# The Kukkonen–Overhauser interaction and the electron–electron thermal resistivity

## Conventions

The system is a three-dimensional, unpolarised electron gas of density $n$ in a rigid neutralising background. Units are SI, the electron mass is $m$, and $E=\hbar^2k^2/2m$. Response functions are linear, static and taken at zero temperature. Define

$$k_F=(3\pi^2n)^{1/3},\qquad N(0)=\frac{mk_F}{\pi^2\hbar^2},\qquad v(q)=\frac{e^2}{\varepsilon_0q^2}.$$

$N(0)$ is the density of states per volume at the Fermi level, both spins counted. The density parameter $r_s$ is fixed by $k_Fa_0=(9\pi/4)^{1/3}/r_s$, with $a_0$ the Bohr radius.

Potentials are potential energies. $\boldsymbol\sigma$ is the vector of Pauli matrices, and the spin density $\mathbf s$ is normalised so that $s_z=n_\uparrow-n_\downarrow$. In the free gas a perturbation $U+\mathbf h\cdot\boldsymbol\sigma$ of wave vector $\mathbf q$ induces $\delta n=\chi_0U$ and $\delta\mathbf s=\chi_0\mathbf h$, with the Lindhard function

$$\chi_0=-N(0)L(z),\qquad L(z)=\frac12+\frac{1-z^2}{4z}\ln\left|\frac{1+z}{1-z}\right|,\qquad z=\frac{q}{2k_F}.$$

In this convention $\chi_0$ is negative. On $0\le z\le1$ the function $L=1-\sum_{j\ge1}z^{2j}/(4j^2-1)$ falls from $1$ to $1/2$.

The local-field factors $G_+(q)$ and $G_-(q)$ are defined by requiring that the free response to

$$V_{\rm eff}=U+v(1-G_+)\,\delta n+\boldsymbol\sigma\cdot\left(\mathbf h-vG_-\,\delta\mathbf s\right)\tag{1}$$

give the densities of the interacting gas. The term $v\,\delta n$ is the Hartree potential. The terms in $G_\pm$ are the exchange–correlation potential.

## Problem 1. Density and spin response

Find $\chi_{nn}=\delta n/U$ and the spin response $\chi_S$, defined by $\delta\mathbf s=\chi_S\mathbf h$.

**Solution.** By (1),

$$\delta n=\chi_0\left[U+v(1-G_+)\delta n\right],\qquad \delta\mathbf s=\chi_0\left[\mathbf h-vG_-\delta\mathbf s\right].$$

The two channels decouple. With $Q=-v\chi_0>0$,

$$\chi_{nn}=\frac{\chi_0}{D_+},\quad D_+=1+(1-G_+)Q;\qquad \chi_S=\frac{\chi_0}{D_-},\quad D_-=1-G_-Q.\tag{2}$$

The uniform unpolarised state is taken to be stable: both responses are negative, so $D_\pm>0$.

## Problem 2. Long-wavelength local-field factors

Let $u(n,s)=u_0+u_{xc}$ be the energy density of the uniform neutral gas, with $u_0$ the free kinetic part and $s=s_z$. Take the exchange–correlation energy of a slowly varying state to be the volume integral of $u_{xc}$. Express $G_\pm$ at $q\to0$ through the compressibility $\kappa$ and the uniform spin susceptibility $\chi_{\rm spin}$. Find where $\kappa$ diverges if $u_{xc}$ is the Hartree–Fock exchange energy.

**Solution.** The exchange–correlation potential is $\partial_nu_{xc}+\sigma_z\,\partial_su_{xc}$. Linearise it about $s=0$, where the mixed derivative vanishes because $u$ is even in $s$. Comparison with (1) gives

$$vG_+\to-\partial_n^2u_{xc},\qquad vG_-\to-\partial_s^2u_{xc}.$$

The kinetic part is

$$u_0=\frac{3\hbar^2}{10m}(6\pi^2)^{2/3}\left(n_\uparrow^{5/3}+n_\downarrow^{5/3}\right),\qquad n_{\uparrow,\downarrow}=\frac{n\pm s}{2},$$

so $\partial_n^2u_0=\partial_s^2u_0=1/N(0)$ at $s=0$. Thermodynamics gives $1/\kappa=n^2\partial_n^2u$ and $1/\chi_{\rm spin}\propto\partial_s^2u$. Divide by the same relations for the free values $\kappa_0$ and $\chi_P$:

$$N(0)\,vG_+\to a\equiv1-\frac{\kappa_0}{\kappa},\qquad N(0)\,vG_-\to b\equiv1-\frac{\chi_P}{\chi_{\rm spin}}.\tag{3}$$

Since $v\propto q^{-2}$, both factors vanish as $q^2$, while $G_+Q\to a$ and $G_-Q\to b$.

The Hartree–Fock exchange energy density at $s=0$ is

$$u_x=-\frac{3}{4\pi}\,\frac{e^2}{4\pi\varepsilon_0}\,k_Fn\propto n^{4/3}.$$

Hence $\partial_n^2u_x=4u_x/9n^2$ and $a=1/(\pi k_Fa_0)$. In this approximation $\kappa$ diverges at $r_s=\pi(9\pi/4)^{1/3}$ = 6.03.

## Problem 3. A test charge as source

A test particle has the electron's charge but is distinguishable from the electrons and couples to them through $v$ alone. Its density has the Fourier component $n_t$. Find the potential felt by (a) a second test particle, (b) an electron of the gas.

**Solution.** The source $U=vn_t$ induces $\delta n=-(Q/D_+)\,n_t$.

(a) The second test particle feels the electrostatic potential, which defines the dielectric function $\epsilon(q)$:

$$v(n_t+\delta n)=\frac{1-G_+Q}{D_+}\,vn_t\equiv\frac{v}{\epsilon}\,n_t.$$

Introduce the vertex factor $\Lambda$. Then

$$\Lambda=\frac{1}{1-G_+Q},\qquad \epsilon=\Lambda D_+=1+\Lambda Q.\tag{4}$$

(b) The electron feels the potential (1):

$$vn_t+v(1-G_+)\,\delta n=\frac{v}{D_+}\,n_t=\frac{\Lambda v}{\epsilon}\,n_t.$$

Replacing one test particle by an electron multiplies the interaction by $\Lambda$. By (3), $\Lambda\to\kappa/\kappa_0$ as $q\to0$.

## Problem 4. An electron as source

Find the interaction $W$ between two electrons from the premises of the Kukkonen–Overhauser approximation:

1. Each of the two couples to the rest of the gas through the kernels of (1), $v(1-G_+)$ for density and $-vG_-$ for spin.
2. The rest of the gas responds linearly and statically.
3. The two couple to each other directly through the bare $v$. Their mutual exchange is left to the antisymmetrisation of the pair state.

**Solution.** Electron 1 carries a density component $n_1$ and a spin density $n_1\boldsymbol\sigma_1$. By premise 1 it perturbs the gas with

$$U=v(1-G_+)\,n_1,\qquad \mathbf h=-vG_-\,n_1\boldsymbol\sigma_1.$$

By premise 2 it induces $\delta n=\chi_{nn}U$ and $\delta\mathbf s=\chi_S\mathbf h$. By premises 1 and 3 electron 2 feels

$$Wn_1=vn_1+v(1-G_+)\,\delta n-vG_-\,\boldsymbol\sigma_2\cdot\delta\mathbf s.$$

Each coupling appears twice, once at the source and once at the receiver. The result is the **Kukkonen–Overhauser interaction**

$$\boxed{W=v+\left[v(1-G_+)\right]^2\chi_{nn}+\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\,(vG_-)^2\chi_S}\tag{5}$$

Write $W=W_++\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\,W_-$ and insert (2):

$$W_+=v\,\frac{1+G_+(1-G_+)Q}{D_+}=vG_++\frac{v(1-G_+)}{D_+},\qquad W_-=-\frac{vG_-^2Q}{D_-}.\tag{6}$$

Stability gives $W_-\le0$. For $G_\pm=0$, (6) reduces to $W=v/(1+Q)$, the random-phase approximation (RPA).

## Problem 5. The vertex form

Attach a factor $\Lambda$ to each end of the test-particle interaction $v/\epsilon$. Find what must be added to obtain $W_+$.

**Solution.** By (4), $\Lambda^2v/\epsilon=\Lambda v/D_+$. Subtract this from the first form of (6):

$$W_+-\frac{\Lambda^2v}{\epsilon}=\frac{\Lambda v}{D_+}\Big\{(1-G_+Q)\left[1+G_+(1-G_+)Q\right]-1\Big\}.$$

The braces equal $-G_+^2Q-G_+^2(1-G_+)Q^2=-G_+^2QD_+$. The difference is therefore $-vG_+^2Q\Lambda=(vG_+)^2\chi_0\Lambda$, and

$$\boxed{W=\frac{\Lambda^2v}{\epsilon}+(vG_+)^2\chi_0\Lambda+\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\,(vG_-)^2\chi_S}\tag{7}$$

The last two terms have the same structure, since $\chi_0\Lambda=\chi_0/(1-G_+Q)$ and $\chi_S=\chi_0/(1-G_-Q)$. Each is an exchange–correlation kernel squared, times a response that contains no Hartree field.

## Problem 6. The limit of small wave vector

Find $W_\pm$ at $q\to0$. Examine the terms of (7) where $\kappa$ diverges.

**Solution.** As $q\to0$, $G_+\to0$ and $vG_+\to a/N(0)$. Also

$$\frac{v}{D_+}=\frac{1}{1/v-(1-G_+)\chi_0}\to\frac1{N(0)}.$$

Equation (6) then gives

$$\boxed{W_+(0)=\frac{1+a}{N(0)}=\frac{2-\kappa_0/\kappa}{N(0)}},\qquad W_-(0)=-\frac{b^2}{(1-b)\,N(0)}.\tag{8}$$

The two spin-independent terms of (7) tend separately to

$$\frac{\Lambda^2v}{\epsilon}\to\frac{1}{(1-a)N(0)},\qquad (vG_+)^2\chi_0\Lambda\to-\frac{a^2}{(1-a)N(0)}.$$

Each has a pole at $a=1$, where $\kappa$ diverges. The poles cancel in the sum, because $(1-a^2)/(1-a)=1+a$, and leave $W_+(0)=2/N(0)$. Keeping $\Lambda^2v/\epsilon$ without its partner would produce a divergence that $W$ does not have.

The cancellation also holds at finite $q$. At a pole of $\Lambda$ one has $G_+Q=1$, so $D_+=Q>0$ and (6) is finite. The spin denominator $D_-$ contains no Hartree term, and $W_-(0)$ diverges together with $\chi_{\rm spin}$ as $b\to1$.

## Problem 7. Scattering on the Fermi surface

Two electrons scatter, $\mathbf k_1,\mathbf k_2\to\mathbf k_3,\mathbf k_4$, with momentum conserved and all four wave vectors on the Fermi sphere. Treat the static $W$ in the Born approximation. Find the squared amplitude summed over all initial and final spins.

**Solution.** Let $\theta$ be the angle between $\mathbf k_1$ and $\mathbf k_2$. The total wave vector $\mathbf K$ has length $2k_F\cos(\theta/2)$. Write

$$\mathbf k_{1,2}=\tfrac12\mathbf K\pm\mathbf p,\qquad \mathbf k_{3,4}=\tfrac12\mathbf K\pm\mathbf p'.$$

Both $\mathbf p$ and $\mathbf p'$ are perpendicular to $\mathbf K$ and have length $k_F\sin(\theta/2)$. Let $\phi$ be the angle between them. The direct transfer $|\mathbf p-\mathbf p'|=2k_Fz$ and the exchange transfer $|\mathbf p+\mathbf p'|=2k_Fz'$ are given by

$$z=\sin\frac\theta2\,\sin\frac\phi2,\qquad z'=\sin\frac\theta2\,\cos\frac\phi2.\tag{9}$$

Thus $W$ is needed on $0\le q\le2k_F$. A prime on $W_\pm$ will mean evaluation at $z'$.

In the singlet, $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2=-3$ and the orbital state is symmetric. In the triplet, $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2=1$ and the orbital state is antisymmetric. The amplitudes are

$$A_s=(W_+-3W_-)+(W_+'-3W_-'),\qquad A_t=(W_++W_-)-(W_+'+W_-').$$

With one singlet and three triplet states, the spin sum is $S=A_s^2+3A_t^2$, or

$$S=4\left(W_+^2+3W_-^2\right)+4\left(W_+'^2+3W_-'^2\right)-4\left(W_+W_+'+3W_+W_-'+3W_-W_+'-3W_-W_-'\right).\tag{10}$$

The last bracket is the interference of direct and exchange scattering.

## Problem 8. Phase space

Work to leading order in $k_BT/E_F$, with $E_F$ the Fermi energy. Put $x=(E-\mu)/k_BT$, with $\mu$ the chemical potential, and $f(x)=1/(e^x+1)$.

(a) Reduce the integral over $\mathbf k_1,\mathbf k_2,\mathbf k_3$ of a quantity $X$ that depends on the four energies and on $z,z'$, and is confined to energies near $\mu$.

(b) Evaluate

$$I_{ij}=\int d^4y\;y_iy_j\,f(y_1)f(y_2)f(y_3)f(y_4)\,\delta(y_1+y_2+y_3+y_4).$$

**Solution.** (a) Give $\mathbf k_3$ cylindrical coordinates $(r,l,\phi)$ about $\mathbf K$. Then $k_3^2=r^2+l^2$ and $k_4^2=r^2+(K-l)^2$. The Jacobian of $(E_3,E_4)$ with respect to $(r,l)$ has magnitude $(\hbar^2/m)^2rK$, so

$$d^3k_3=\left(\frac{m}{\hbar^2}\right)^2\frac{dE_3\,dE_4\,d\phi}{K}.$$

Further, $d^3k_1=4\pi k_F(m/\hbar^2)\,dE_1$ and $d^3k_2=2\pi k_F(m/\hbar^2)\sin\theta\,d\theta\,dE_2$, while $\sin\theta/K=\sin(\theta/2)/k_F$. The full circle in $\phi$ gives twice the interval from $0$ to $\pi$. Hence

$$\int\frac{d^3k_1\,d^3k_2\,d^3k_3}{(2\pi)^9}\,X=\frac{m^4k_F}{16\pi^6\hbar^8}\int dE_1\,dE_2\,dE_3\,dE_4\,\langle X\rangle,\tag{11}$$

with the normalised average

$$\langle X\rangle=\frac1{2\pi}\int_0^\pi d\theta\,\sin\frac\theta2\int_0^\pi d\phi\;X.$$

(b) Use two standard Fermi integrals, both over the real line:

$$\int f(t)f(w-t)\,dt=\frac{w}{e^w-1},\qquad \int f(t)\,\frac{y+t}{1-e^{-(y+t)}}\,dt=\frac{y^2+\pi^2}{2}\,\left[1-f(y)\right].$$

The first removes $y_3$ and $y_4$, with $w=-(y_1+y_2)$. The second removes $y_2$. The second and fourth moments of $f(1-f)$ are $\pi^2/3$ and $7\pi^4/15$, so

$$I_{11}=\frac12\int y^2(y^2+\pi^2)\,f(1-f)\,dy=\frac{2\pi^4}{5}.$$

The weight is symmetric in the four variables, and the delta function forces $\sum_jI_{ij}=0$. Therefore

$$I_{ij}=\frac{2\pi^4}{5}\cdot\frac{4\delta_{ij}-1}{3}.\tag{12}$$

## Problem 9. Thermal resistivity

Treat the electrons as quasiparticles of mass $m$ that obey the linearised Boltzmann equation, with golden-rule rates from Problem 7 and $k_BT\ll E_F$. Write the deviation from equilibrium as $\delta f=-(\partial f/\partial E)\,\Phi$.

Kohler's variational principle states that the thermal resistivity $\rho_{\rm th}$ is the minimum of $T\mathcal D/J^2$ over all $\Phi$ that carry no particle current. Here $J$ is the heat current density, and $\mathcal D$ is $T$ times the entropy production per volume:

$$\mathcal D=\frac{1}{8k_BT}\,\frac{2\pi}{\hbar}\int\frac{d^3k_1\,d^3k_2\,d^3k_3}{(2\pi)^9}\,S\,f_1f_2(1-f_3)(1-f_4)\,\delta(E_1+E_2-E_3-E_4)\,(\Delta\Phi)^2,$$

with $\Delta\Phi=\Phi_1+\Phi_2-\Phi_3-\Phi_4$. The factor $1/8$ consists of $1/2$ for counting each final pair once and $1/4$ from symmetrising over the four states.

Find the bound given by $\Phi=\Phi_0\,x\,\hat{\mathbf k}\cdot\hat{\mathbf e}$, where $\hat{\mathbf e}$ is the direction of heat flow.

**Solution.** The trial function is odd in $x$, so it carries no particle current at leading order. With $v_F=\hbar k_F/m$, its heat current is

$$J=\Phi_0\,N(0)\,\frac{v_F}{3}\,k_BT\,\frac{\pi^2}{3}=\Phi_0\,\frac{k_F^2\,k_BT}{9\hbar}.$$

Set $y_{1,2}=x_{1,2}$ and $y_{3,4}=-x_{3,4}$. Since $1-f(x)=f(-x)$, the thermal weight becomes that of Problem 8(b), and $\Delta\Phi=\Phi_0\,\hat{\mathbf e}\cdot\sum_iy_i\hat{\mathbf k}_i$.

The gas is isotropic, so average over $\hat{\mathbf e}$, which gives a factor $1/3$. The sum $\sum_i\hat{\mathbf k}_i=2\mathbf K/k_F$ has length $4\cos(\theta/2)$. By (12),

$$\frac13\sum_{ij}I_{ij}\,\hat{\mathbf k}_i\cdot\hat{\mathbf k}_j=\frac{2\pi^4}{15}\cdot\frac{16-16\cos^2(\theta/2)}{3}=\frac{32\pi^4}{45}\sin^2\frac\theta2.$$

The four energy integrals with the delta function supply $(k_BT)^3$. With (11),

$$\mathcal D=\Phi_0^2\,\frac{m^4k_F\,(k_BT)^2}{90\pi\hbar^9}\left\langle S\sin^2\frac\theta2\right\rangle.$$

The amplitude $\Phi_0$ cancels in $T\mathcal D/J^2$, leaving a bound linear in temperature:

$$\boxed{\rho_{\rm th}\le BT,\qquad B=\frac{9\pi^3}{10}\,\frac{m^2}{\hbar^3k_F^5}\,M,\qquad M=N(0)^2\left\langle S\sin^2\frac\theta2\right\rangle}\tag{13}$$

To simplify the pure number $M$, note from (9) that $(z,z',\cos(\theta/2))$ is a unit vector. The average $\langle\cdots\rangle$ is uniform over one octant of its sphere. Hence $z$ is uniform on $[0,1]$, and at fixed $z$ the weight $\sin^2(\theta/2)=z^2+z'^2$ averages to $(1+z^2)/2$. Insert (10) and use the symmetry between $z$ and $z'$:

$$\frac{M}{N(0)^2}=4\int_0^1(1+z^2)\left(W_+^2+3W_-^2\right)dz-4\left\langle\left(W_+W_+'+6W_+W_-'-3W_-W_-'\right)\sin^2\frac\theta2\right\rangle.\tag{14}$$

## Problem 10. A model of sodium

Represent sodium by a model metal: the homogeneous gas with the free-electron mass and no lattice, hence no Umklapp processes. Its assumed parameters are $r_s$ = 4, $\kappa_0/\kappa$ = 0.25 and $\chi_P/\chi_{\rm spin}$ = 0.6. Assume also that $vG_\pm$ keep their limiting values (3) up to $q=2k_F$. All results below belong to this model and are not measured properties of sodium.

Find $B$ and the bound on the electron–electron thermal resistivity at $T$ = 300 K. Separate the effects of $G_+$ and $G_-$, and find what happens if $\kappa$ diverges at fixed density and fixed $b$.

**Solution.** The parameters give $k_F$ = 9.07 nm⁻¹, $E_F$ = 3.13 eV, $a$ = 0.750 and $b$ = 0.400. The ratio $k_BT/E_F$ = 0.00825 meets the premise of degeneracy.

In reduced form $N(0)v=\zeta/z^2$, with $\zeta=1/(\pi k_Fa_0)$ = 0.663. Equation (6) becomes

$$N(0)W_+=a+\frac{\zeta-az^2}{z^2+(\zeta-az^2)L},\qquad N(0)W_-=-\frac{b^2L}{1-bL}.\tag{15}$$

The first denominator is $z^2(1-aL)+\zeta L$. Since $1/2\le L\le1$, both denominators are positive on $0\le z\le1$ for $a\le1$ and $b<1$. The stability premise of Problem 1 thus holds at all the momentum transfers needed.

The momentum transfer $z=q/2k_F$ runs in the figure over the whole range needed on the Fermi surface, and the curves show (15) at $r_s$ = 4 for $a$ = 0.750 and $b$ = 0.400, together with the RPA ($a=b=0$) and $W_+$ for a divergent compressibility ($a=1$). The spin-independent part $N(0)W_+$ falls from 1.75 to 0.66 and lies above the RPA throughout, while $W_-$ is negative and much smaller in magnitude. Even for $\kappa\to\infty$, $W_+$ stays finite at every momentum transfer.

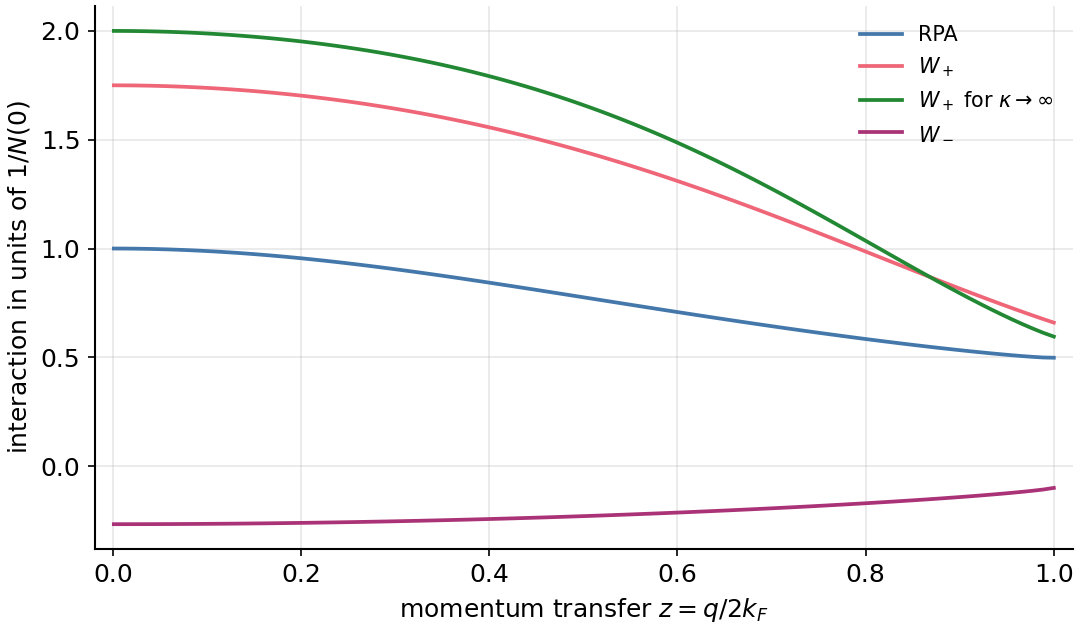

At $q=0$ the two spin-independent terms of (7), in units of $1/N(0)$, are 4 and −2.25. Their sum is 1.75, as (8) requires.

The prefactor of $M$ in (13) is 3.22 × 10⁻⁷ m/W. Numerical integration of (14) with (15) gives:

| Case | $a$ | $b$ | $N(0)W_+(0)$ | $N(0)W_-(0)$ | $M$ | $B$ (m/W) |
|---|---|---|---|---|---|---|
| RPA | 0 | 0 | 1 | 0 | 1.64 | 5.27 × 10⁻⁷ |
| $G_+$ alone | 0.750 | 0 | 1.75 | 0 | 5.30 | 1.71 × 10⁻⁶ |
| Full interaction | 0.750 | 0.400 | 1.75 | −0.267 | 10.3 | 3.33 × 10⁻⁶ |
| Full, $\kappa\to\infty$ | 1 | 0.400 | 2 | −0.267 | 12.4 | 3.99 × 10⁻⁶ |

The density factor $G_+$ raises $B$ above its RPA value by a factor of 3.24. The spin term is repulsive in the singlet, where it lifts $N(0)(W_+-3W_-)$ at $q=0$ from 1.75 to 2.55. It raises $B$ by a further factor of 1.95.

Letting $\kappa$ diverge multiplies $B$ by 1.20. The result stays finite because the poles of the two spin-independent terms of (7) cancel.

With the full Kukkonen–Overhauser interaction, $B$ is 6.32 times its RPA value. At 300 K the electron–electron thermal resistivity of the model metal is at most 0.00100 m K/W. Equivalently, its thermal conductivity limited by electron–electron collisions is at least 1000 W/(m K).